# How does normalised current noise scale with channel length when the contacts are noisy too?

**Question.** I have polycrystalline silicon thin-film transistors that differ in channel length $L$ and are otherwise alike. Each has a resistive lightly doped region at the source and another at the drain. The channel resistance is $rL$, and its relative noise is $A/L$. The lightly doped regions and the metal contacts add a resistance $R_c$, which fluctuates with spectral density $S_c$. What is $S_I/I^2$ as a function of $L$ at fixed bias? Does it have a maximum? I would like to see more than the usual series-resistor argument.

---

**Answer.** The result is

$$
F(L)\equiv\frac{S_I}{I^2}=\frac{A r^2 L+S_c}{(rL+R_c)^2}.
$$

For long channels $F\to A/L$. With noiseless contacts the maximum lies at $rL=R_c$. With noisy contacts it moves to a shorter channel, and it disappears once $2S_c\ge A r R_c$.

**Conventions.** All spectral densities are one-sided and taken at the same frequency. $S_I$ is the part of the current noise caused by resistance fluctuations, so thermal noise is not included. "Fixed bias" means that the gate voltage and the drain-to-source terminal voltage $V$ are constant in time and equal for all lengths. $V$ is small enough for every part of the device to be ohmic, with $r$ taken at zero drain bias. The quantities $r$, $A$, $R_c$ and $S_c$ are positive (apart from the noiseless case $S_c=0$) and do not depend on $L$. I write $R=rL+R_c$ for the total resistance.

## Derivation 1: linearise Ohm's law

The channel and the contacts carry the same current, so

$$
I=\frac{V}{R_{ch}+R_c},\qquad R_{ch}=rL .
$$

Let the two resistances fluctuate by $\delta R_{ch}(t)$ and $\delta R_c(t)$ at constant $V$. To first order,

$$
\frac{\delta I}{I}=-\frac{\delta R_{ch}+\delta R_c}{R}.
$$

The two fluctuations are independent, so their cross-spectrum vanishes and their spectral densities add:

$$
\frac{S_I}{I^2}=\frac{S_{ch}+S_c}{R^2}.
$$

The channel's relative noise is $S_{ch}/R_{ch}^2=A/L$, hence

$$
S_{ch}=\frac{A}{L}(rL)^2=A r^2L .
$$

Inserting this gives the formula for $F(L)$.

**Long channels.** Dividing numerator and denominator by $r^2L^2$ gives

$$
F=\frac{A}{L}\,\frac{1+S_c/(A r^2L)}{\left(1+R_c/(rL)\right)^2},
$$

and the second factor tends to 1 as $L\to\infty$.

**Maximum.** Differentiation gives

$$
\frac{dF}{dL}=\frac{r\left[A r(R_c-rL)-2S_c\right]}{(rL+R_c)^3}.
$$

For $S_c=0$ this is positive when $rL<R_c$ and negative when $rL>R_c$, so the maximum is at $rL=R_c$. For $S_c>0$ the sign changes at

$$
rL_{max}=R_c-\frac{2S_c}{A r},
$$

which is a positive length if $2S_c<A r R_c$. Otherwise $F$ falls for all $L>0$.

## Derivation 2: minimum dissipation with local fluctuations

This route starts from the Joule power of a distributed channel. It never writes the current as $V$ divided by a sum of fluctuating resistances.

**The functional.** Let $\phi(x)$ be the potential along the channel, $0\le x\le L$, with the source terminal at $0$ and the drain terminal at $V$. The local conductance times length is $g=1/r$. Let $R_1$ and $R_2$ be the source-side and drain-side contact resistances, each including its lightly doped region, with $R_1+R_2=R_c$. For any trial potential define

$$
P[\phi]=\int_0^L g\,\phi'^2\,dx+\frac{\phi(0)^2}{R_1}+\frac{(V-\phi(L))^2}{R_2}.
$$

Replace $\phi$ by $\phi+\psi$. After integration by parts, the first-order change is

$$
2\left\{-\int_0^L (g\phi')'\psi\,dx+\left[\frac{\phi(0)}{R_1}-g\phi'(0)\right]\psi(0)+\left[g\phi'(L)-\frac{V-\phi(L)}{R_2}\right]\psi(L)\right\}.
$$

Current conservation makes each term vanish for the actual potential. The second-order change is a sum of squares with positive coefficients, so the actual potential minimises $P$. The minimum is the dissipated power $GV^2$, where $G=I/V$.

**Response to a fluctuation.** Now let $g$, $R_1$ and $R_2$ change slightly. The potential readjusts, but $P$ is stationary in $\phi$, so the readjustment contributes only at second order. To first order, therefore,

$$
V^2\,\delta G=\int_0^L\delta g\,\phi'^2\,dx-\frac{\delta R_1}{R_1^2}\,\phi(0)^2-\frac{\delta R_2}{R_2^2}\,(V-\phi(L))^2 .
$$

The unperturbed potential has $\phi'=rV/R$, $\phi(0)=R_1V/R$ and $V-\phi(L)=R_2V/R$. With the local relative fluctuation $\eta(x,t)=\delta g/g$,

$$
\delta G=\frac{1}{R^2}\left[r\int_0^L\eta\,dx-\delta R_1-\delta R_2\right].
$$

**Statistics.** Let fluctuations at different points of the channel be uncorrelated, with cross-spectral density

$$
S_\eta(x,x')=A\,\delta(x-x').
$$

The integral $\int_0^L\eta\,dx$ then has spectral density $AL$. For a channel without contacts, $\delta G/G=L^{-1}\int_0^L\eta\,dx$, whose spectral density is $A/L$. This $A$ is therefore the one in the question.

The sum $\delta R_1+\delta R_2$ has spectral density $S_c$ and is independent of $\eta$. At constant $V$, $\delta I/I=\delta G/G=R\,\delta G$, and so

$$
\frac{S_I}{I^2}=R^2\,\frac{r^2AL+S_c}{R^4}=\frac{A r^2L+S_c}{(rL+R_c)^2}.
$$

**Limit and maximum without differentiation.** Let $q=R_c/R$ be the fraction of the voltage that drops across the contacts. As $L$ grows from $0$ to $\infty$, $q$ falls from 1 to 0. Using $rL=R_c(1-q)/q$ and $\kappa=S_c/(A r R_c)$,

$$
F=\frac{A r}{R_c}\,q\left[1-(1-\kappa)q\right].
$$

For long channels $q\to0$ and $F\to A r q/R_c=A r/R$, which tends to $A/L$.

For noiseless contacts $F$ is proportional to $q(1-q)=\tfrac14-(q-\tfrac12)^2$. It peaks when half the voltage drops across the contacts, which is $rL=R_c$.

For $0<\kappa<\tfrac12$, completing the square puts the peak at $q=1/[2(1-\kappa)]$, with height

$$
F_{max}=\frac{A r}{4R_c(1-\kappa)} .
$$

This $q$ corresponds to $rL=R_c(1-2\kappa)$, in agreement with Derivation 1. For $\kappa\ge\tfrac12$ the parabola's vertex, if it is a maximum, is not inside $0<q<1$. $F$ then rises with $q$ throughout that interval, so it falls with $L$.

## A numerical example

Take a model transistor with these assumed parameters:

- $r$ = 2000 Ω/µm
- $R_c$ = 10000 Ω
- $A$ = 10⁻⁸ µm/Hz
- $S_c$ = 0.04 Ω²/Hz

Then $\kappa$ = 0.200, which is below ½, so there is a maximum. It lies at $L$ = 3 µm, with $F_{max}$ = 6.25 × 10⁻¹⁰ Hz⁻¹. With noiseless contacts it would lie at $L$ = 5 µm, with height 5.00 × 10⁻¹⁰ Hz⁻¹.

| $L$ (µm) | $F$ (Hz⁻¹) | $F$ for $S_c=0$ (Hz⁻¹) | $FL/A$ |
|---:|---:|---:|---:|
| 1 | 5.56 × 10⁻¹⁰ | 2.78 × 10⁻¹⁰ | 0.0556 |
| 3 | 6.25 × 10⁻¹⁰ | 4.69 × 10⁻¹⁰ | 0.188 |
| 5 | 6.00 × 10⁻¹⁰ | 5.00 × 10⁻¹⁰ | 0.300 |
| 20 | 3.36 × 10⁻¹⁰ | 3.20 × 10⁻¹⁰ | 0.672 |
| 100 | 9.16 × 10⁻¹¹ | 9.07 × 10⁻¹¹ | 0.916 |

The last column compares $F$ with its long-channel form $A/L$.

Noiseless contacts are compared with contacts of $S_c$ = 0.04 and 0.12 Ω²/Hz in the plot of $F$ against $L$, with $r$, $R_c$ and $A$ held at the values above. At the smaller nonzero $S_c$ the maximum is higher and lies at a shorter channel than without contact noise; at the larger one, where $\kappa$ = 0.60, there is no maximum and $F$ falls throughout. The three curves draw together for long channels.

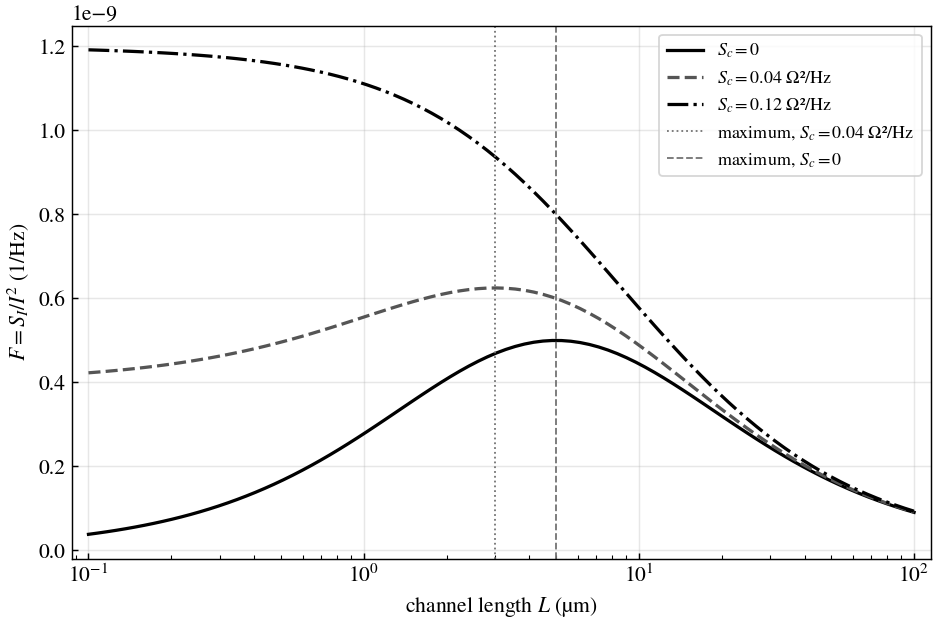

## What each route assumes

**Both routes** use the conventions above, small fluctuations, and independence of channel and contact noise. Both are quasi-static: the current is the same at every cross-section at each instant, so no charging current flows to the gate.

**Derivation 1** treats the channel as one lumped resistor and takes its relative noise $A/L$ as given. It needs no model of where in the channel the fluctuations arise.

**Derivation 2** assumes a one-dimensional channel with uniform mean $r$ and a local ohmic law. It also assumes spatially uncorrelated fluctuations of uniform strength, and from these it derives the $A/L$ law. The source-side and drain-side contact fluctuations may be correlated with each other, because $S_c$ is defined as the spectral density of their sum.